THE INTENSITY RATIO OF K HYPERSATELLITES, BY TWO ROUTES

An ion with two 1s holes emits a K hypersatellite when a 2p electron fills one of them. The final state has one 1s hole and one 2p hole. This guide derives the intensity ratio of the two resulting lines for any balance between exchange and spin-orbit coupling. At each "Predict" line, stop and answer before reading on.

1. PREMISES AND CONVENTIONS

The ion has the configuration 1s² 2s² 2p⁶ before the holes are made, with ten electrons as in Mg²⁺ or Al³⁺. The two holes alone carry angular momentum.

• The initial state is 1s⁻² ¹S₀.
• The final configuration 1s⁻¹ 2p⁻¹ mixes with no other configuration.
• ζ > 0 is the spin-orbit parameter of a 2p electron, whose spin-orbit energy operator is ζ l·s.
• G > 0 is the exchange Slater integral G¹(1s,2p), as an energy.
• The dipole operator is independent of spin, and its 1s–2p radial integral is the same for both values of j.
• I denotes the photon emission rate of a line divided by the cube of its photon frequency, summed over polarisations and final sublevels.
• Kʰα₁ is the line of higher photon energy, Kʰα₂ the line of lower photon energy.

Which final states can be reached? The dipole operator carries orbital rank 1 and leaves the total spin alone. Acting on ¹S₀ it produces L = 1, S = 0, hence J = 1. Within the final configuration that is ¹P₁, which we call the bright state B. An eigenstate f therefore receives the strength

I(f) ∝ |⟨B|f⟩|².

There are two levels with J = 1, because LS coupling supplies ¹P₁ and ³P₁. So there are two lines.

Predict: does the lower or the higher final level give Kʰα₁?

The photon energy is the initial energy minus the final energy. The lower final level gives Kʰα₁.

2. THE TWO ENERGIES THAT COMPETE

Exchange. Two holes in otherwise closed shells repel each other as two electrons do, apart from a constant common to the configuration. The singlet has a symmetric orbital part and the triplet an antisymmetric one. Their Coulomb energies are F⁰ + K and F⁰ − K, where K is the exchange integral. The angular part of K for an s and a p orbital is 1/3, so K = G/3. The singlet lies above the triplet by

U = (F⁰ + K) − (F⁰ − K) = 2G/3.

Spin-orbit coupling. A closed 2p shell has zero spin-orbit energy. Removing one electron removes its contribution, so the sign is reversed for a hole:

H_so = −ζ l·s,

where l and s now belong to the 2p hole.

Predict: which 2p hole has the lower energy, j = 3/2 or j = 1/2?

From l·s = [j(j+1) − l(l+1) − s(s+1)]/2, the values of l·s are 1/2 for j = 3/2 and −1 for j = 1/2. The hole energies are −ζ/2 and +ζ. The j = 3/2 hole is lower.

Put the zero of energy at the Coulomb energy of the triplet. In the space of J = 1 and one fixed M, the Hamiltonian is

H = U |B⟩⟨B| − ζ l·s.

Both routes start from this operator.

3. ROUTE ONE: ROTATE THE LS STATES

Choose M = 1. Write |m⟩ for the orbital state of the p hole, S₀ for the spin singlet, and T₀, T₁ for the triplet spin states with M_S = 0 and 1. In each spin product the p hole comes first:

S₀ = (↑↓ − ↓↑)/√2, T₀ = (↑↓ + ↓↑)/√2, T₁ = ↑↑.

The two states with J = 1 are

|¹P₁⟩ = |1⟩S₀,
|³P₁⟩ = (|1⟩T₀ − |0⟩T₁)/√2.

Predict: what is left when l·s acts on |¹P₁⟩, a singlet, a triplet, or both?

Use l·s = l_z s_z + (l₊s₋ + l₋s₊)/2.

• The l_z s_z term gives (1/2)|1⟩T₀.
• The l₊s₋ term gives zero, since m = 1 is the top state.
• For the last term, l₋|1⟩ = √2|0⟩ and s₊S₀ = −T₁/√2. With the factor 1/2 this gives −(1/2)|0⟩T₁.

The sum is

l·s |¹P₁⟩ = (|1⟩T₀ − |0⟩T₁)/2 = |³P₁⟩/√2.

It is a pure triplet. The diagonal element in ¹P₁ is therefore zero, and the off-diagonal element of l·s is 1/√2.

For the diagonal element in ³P₁, the triplet is symmetric in the two spins, so s has the same expectation as half the total spin S. With L = S = J = 1, L·S = (2 − 2 − 2)/2 = −1. Hence ⟨l·s⟩ = −1/2, and the hole energy is +ζ/2.

The off-diagonal element of H is −ζ/√2. Reversing the phase of ³P₁ makes it positive. With T = −³P₁, the matrix in the order (B, T) is

H = [ U, ζ/√2 ; ζ/√2, ζ/2 ].

Predict: which combination of entries fixes the mixing angle?

Set

|+⟩ = cos θ |B⟩ + sin θ |T⟩,
|−⟩ = −sin θ |B⟩ + cos θ |T⟩.

Requiring ⟨−|H|+⟩ = 0 gives

(ζ/√2) cos 2θ − (1/2)(U − ζ/2) sin 2θ = 0,

and therefore

tan 2θ = √2 ζ/(U − ζ/2) = √2 ζ/(2G/3 − ζ/2).

The tangent alone does not select the branch. Define

A = U − ζ/2, D = √(A² + 2ζ²),

and take cos 2θ = A/D, sin 2θ = √2 ζ/D. This places 2θ between 0 and π. The level separation is then

E₊ − E₋ = A cos 2θ + √2 ζ sin 2θ = D > 0,

so |+⟩ is the upper level. The bright weights are cos²θ in the upper level and sin²θ in the lower one. Since the lower level gives Kʰα₁,

I(Kʰα₁)/I(Kʰα₂) = tan²θ, with 0 < 2θ < π.

Predict: what happens to the branch when ζ/2 exceeds 2G/3?

The denominator of tan 2θ becomes negative and 2θ passes π/2. The ratio then exceeds 1.

For the limits, write

cot 2θ = (U/ζ − 1/2)/√2.

As ζ/G rises from zero, the right side falls steadily from +∞ towards −1/(2√2). Thus 2θ, and with it tan²θ, rises steadily. At the start θ = 0 and the ratio is 0, the LS limit. At the end cos 2θ = −1/3, and

tan²θ = (1 − cos 2θ)/(1 + cos 2θ) = (4/3)/(2/3) = 2,

the jj limit.

4. ROUTE TWO: POLES AND RESIDUES, WITH NO MIXING ANGLE

Return to H = U|B⟩⟨B| − ζ l·s and start from the jj side. Coupling the p hole to the s hole of spin 1/2, j = 3/2 gives J = 1 and 2, while j = 1/2 gives J = 0 and 1. Each j thus supplies one state with J = 1. Without exchange, their energies are −ζ/2 and ζ.

Predict: how is the strength of B shared between these two states?

The projector on j = 3/2 is (2/3)(1 + l·s): it equals 1 for l·s = 1/2 and 0 for l·s = −1. In B the orbital state and the singlet spin state are separate factors, and every component of s has zero mean in a singlet. So ⟨B|l·s|B⟩ = 0. The weights are 2/3 for j = 3/2 and 1/3 for j = 1/2.

Define the response of the bright state as

g(E) = ⟨B|(E − H)⁻¹|B⟩.

Expanding in eigenstates gives g(E) = Σ |⟨B|f⟩|²/(E − E_f). Its poles are the final energies and its residues are the line strengths.

Without exchange,

g₀(E) = (2/3)/(E + ζ/2) + (1/3)/(E − ζ)
= (E − ζ/2)/[(E + ζ/2)(E − ζ)].

Predict: can exchange be included without diagonalising a matrix?

Yes, because it acts through one state. With H₀ = −ζ l·s, the operator identity

(E − H)⁻¹ = (E − H₀)⁻¹ + (E − H₀)⁻¹ U|B⟩⟨B|(E − H)⁻¹

taken between ⟨B| and |B⟩ becomes g = g₀ + U g₀ g. Hence

g = g₀/(1 − U g₀) = (E − ζ/2)/Q(E),
Q(E) = (E + ζ/2)(E − ζ) − U(E − ζ/2).

Expanding,

Q(E) = E² − (U + ζ/2)E + (Uζ − ζ²)/2.

Its roots are

E± = (U + ζ/2 ± D)/2, D² = (U + ζ/2)² − 2Uζ + 2ζ² = (U − ζ/2)² + 2ζ².

Since Q(ζ/2) = −ζ²/2 is negative, ζ/2 lies between the roots. The residues are

w₊ = (E₊ − ζ/2)/D, w₋ = (ζ/2 − E₋)/D.

Both are positive, and their sum is 1.

Predict: which residue belongs in the numerator of I(Kʰα₁)/I(Kʰα₂)?

The lower final energy belongs to Kʰα₁, so w₋ does:

I(Kʰα₁)/I(Kʰα₂) = (ζ/2 − E₋)/(E₊ − ζ/2) = (D − A)/(D + A), A = U − ζ/2.

Multiplying numerator and denominator by D + A, and using D² − A² = 2ζ², gives a second form:

I(Kʰα₁)/I(Kʰα₂) = 2ζ²/(D + A)².

To compare with the angular form, define an angle by cos 2θ = A/D and sin 2θ = √2 ζ/D. Then (D − A)/(D + A) = (1 − cos 2θ)/(1 + cos 2θ) = tan²θ, and tan 2θ = √2 ζ/(2G/3 − ζ/2). The two routes agree.

Try a case by hand. Let U = ζ, and measure energies in units of ζ/2. Then A = 1, D = 3, and the poles lie at 0 and 3. The residues are 1/3 and 2/3, so the ratio is 1/2.

5. WHAT EACH ROUTE ASSUMES AND USES

Both routes use all the premises of section 1: a pure ¹S₀ initial state, an isolated final configuration, closed remaining shells, a single ζ, a single G, and a spin-independent dipole operator with one radial integral.

Route one works in the basis ¹P₁, ³P₁ of the J = 1 space for fixed M. It needs the off-diagonal spin-orbit element and a choice of branch for the angle.

Route two works in the same space and solves for the response of B through the exchange term U|B⟩⟨B| of section 2, which is common to both routes. It needs the spin-orbit energies of the two j values and the weights of B in them. It needs neither the off-diagonal LS element nor an angle.

6. NEAR THE LS LIMIT, AND AWAY FROM IT

Predict: for small ζ/G, is the ratio linear or quadratic in ζ/G?

When ζ/G tends to zero, D + A tends to 2U. The second form of the ratio then gives the leading term

I(Kʰα₁)/I(Kʰα₂) → ζ²/(2U²) = 9ζ²/(8G²).

It is quadratic, because the mixing amplitude is linear.

Now take model ions with an assumed exchange integral G = 15 eV and the assumed values of ζ listed below. The results belong to these models. The separation is D, the difference between the two photon energies.

ζ = 0.2 eV: ratio 2.04 × 10⁻⁴, separation 9.90 eV
ζ = 0.3 eV: ratio 4.63 × 10⁻⁴, separation 9.86 eV
ζ = 10 eV: ratio 0.500, separation 15.0 eV
ζ = 20 eV: ratio 1.00, separation 28.3 eV
ζ = 200 eV: ratio 1.87, separation 297 eV

The first two models lie near the LS limit. For the second, the leading term gives 4.50 × 10⁻⁴, against 4.63 × 10⁻⁴ from the full formula.

Predict: at which ζ are the two lines equally strong?

Equal strengths require A = 0, which means ζ = 4G/3. The fourth model satisfies this condition.

ζ/G is the only parameter on which the intensity ratio depends, and the ratio is plotted against it on logarithmic scales, together with the leading term. The full curve starts along the quadratic leading term, passes 1 at ζ = 4G/3 and then levels off towards the jj limit of 2, while the leading term keeps rising.

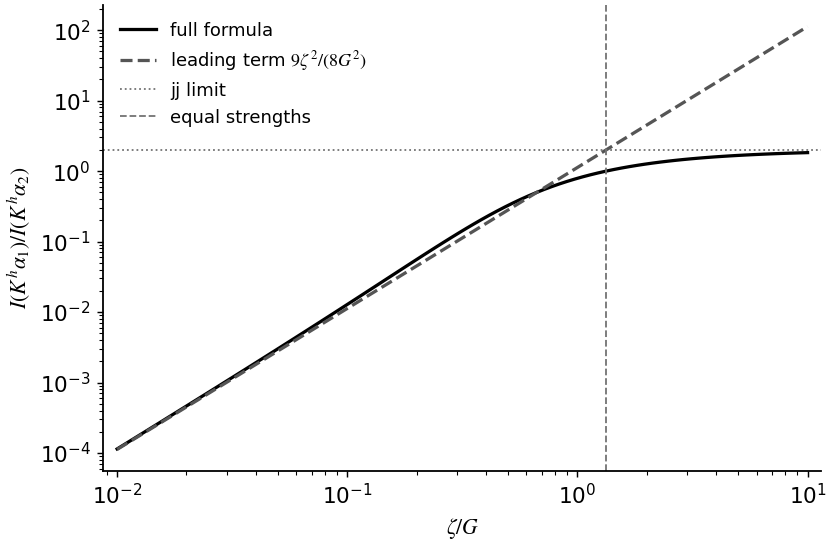

The formula can also be inverted. Let t = tan θ be the positive square root of the intensity ratio, with t < √2. Equating 2t/(1 − t²) to √2 ζ/(U − ζ/2) and solving for ζ gives

ζ/G = 4t/[3(√2 − t)(1 + √2 t)].

For a made-up ratio of 0.01, this yields ζ/G = 0.0889.